## Does "density × time" still fix the ionisation ladder if lithium supplies electrons?

**Question.** For single-step ionisation without recombination, at constant electron density $n_e$ and temperature $T$, the mean time from charge $p$ to charge $q$ is $\sum_{z=p}^{q-1} 1/(n_e S_z)$. If the rate coefficients $S_z$ depend on $T$ alone, $n_e\bar t$ is then a function of $T$ for given $p$ and $q$. But each ionisation releases an electron. Where does constant density enter, and how much does it matter for neutral Li going to Li²⁺ in a 15 eV discharge?

---

**Answer.** It enters when accumulated exposure is converted into time. Define

$$\tau=\int_0^t n_e(t')\,dt' .$$

In the variable $\tau$, an ion of charge $z$ is ionised at the constant rate $S_z$, however $n_e$ varies. The mean exposure needed is therefore still

$$\bar\tau=\frac1{S_0}+\frac1{S_1}.$$

Constant density is needed for the next step, $\bar\tau=n_e\bar t$.

**Dropping the assumption**

Let a background plasma supply a fixed electron density $n_b$, and let lithium atoms of density $N$ all start neutral at $t=0$. Keep $T$ and $N$ constant and the plasma uniform, and omit recombination and ionisation beyond Li²⁺. With $f_z$ the fraction in charge $z$,

$$f_0=e^{-S_0\tau},\qquad G=f_0+f_1=\frac{S_0e^{-S_1\tau}-S_1e^{-S_0\tau}}{S_0-S_1}.$$

$G$ is the probability that an ion has not yet reached Li²⁺. Each atom has released on average $Z=f_1+2f_2=2-f_0-G$ electrons, so

$$n_e=n_b(1+\varepsilon Z),\qquad \varepsilon=\frac{N}{n_b}.$$

A mean arrival time is the time integral of the probability of not having arrived. Since $dt=d\tau/n_e$,

$$\bar t=\frac1{n_b}\int_0^\infty\frac{G}{1+\varepsilon Z}\,d\tau
=\frac1{n_b}\left[\int_0^\infty G\,d\tau-\varepsilon\int_0^\infty GZ\,d\tau+O(\varepsilon^2)\right].$$

The first integral is $\bar\tau$. The second is a sum of exponential integrals:

$$\int_0^\infty GZ\,d\tau=\frac{3S_0^2+3S_0S_1+2S_1^2}{2S_0S_1(S_0+S_1)}.$$

Dividing by $\bar\tau$ gives

$$\boxed{\;n_b\bar t=\bar\tau\,\bigl[1-C\varepsilon+O(\varepsilon^2)\bigr],\qquad C=\frac{3S_0^2+3S_0S_1+2S_1^2}{2(S_0+S_1)^2}\;}$$

The released electrons shorten the climb, and $n_b\bar t$ now depends on the composition $\varepsilon$ as well as on $T$. For $S_1/S_0\to0$, $C\to3/2$: the wait is then spent as Li⁺, while $Z$ rises from 1 to 2, and its average weighted by the ions still waiting is $3/2$.

**Size for Li → Li²⁺**

Take a model discharge at 15 eV with these assumed parameters:

| Parameter | Assumed value |
|---|---|
| $S_0$ | 10⁻⁷ cm³/s |
| $S_1$ | 2 × 10⁻¹¹ cm³/s |
| $n_b$ | 10¹⁸ cm⁻³ |
| $N$ | 10¹⁷ cm⁻³ |

Here $\varepsilon=$ 0.10 and $C=$ 1.50. The results are:

| Treatment | $\bar t$ (ns) | Change |
|---|---|---|
| Constant $n_e=n_b$ | 50.0 | none |
| First correction | 42.5 | −15.0 % |
| Full integral | 43.5 | −13.0 % |

The first correction overshoots because $1/(1+\varepsilon Z)\ge1-\varepsilon Z$. In this model, the constant-density formula with $n_e=n_b$ therefore overestimates the time by 14.9 % of the full result. The exposure $\bar\tau$ is unchanged: quote $\int n_e\,dt$ in place of $n_b t$, and the temperature-only rule survives.

The first correction follows the full integral at small $\varepsilon$ but falls further and further below it as the lithium fraction grows, while the constant-density time stays above both. The plot shows $\bar t$ against $\varepsilon=N/n_b$, with $n_b=$ 10¹⁸ cm⁻³, $S_0=$ 10⁻⁷ cm³/s and $S_1=$ 2 × 10⁻¹¹ cm³/s held fixed; the vertical line marks the model discharge at $\varepsilon=$ 0.10.

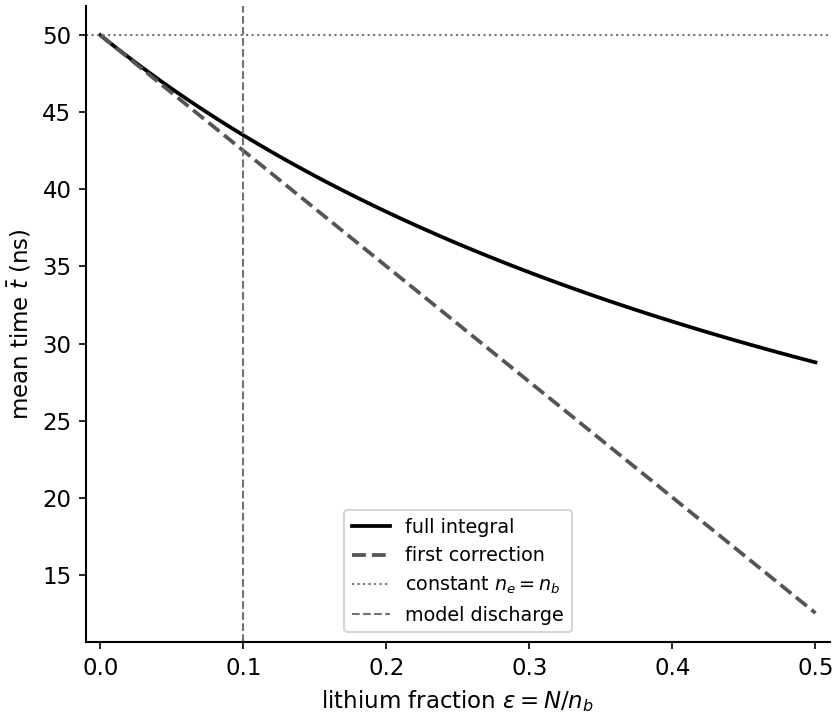

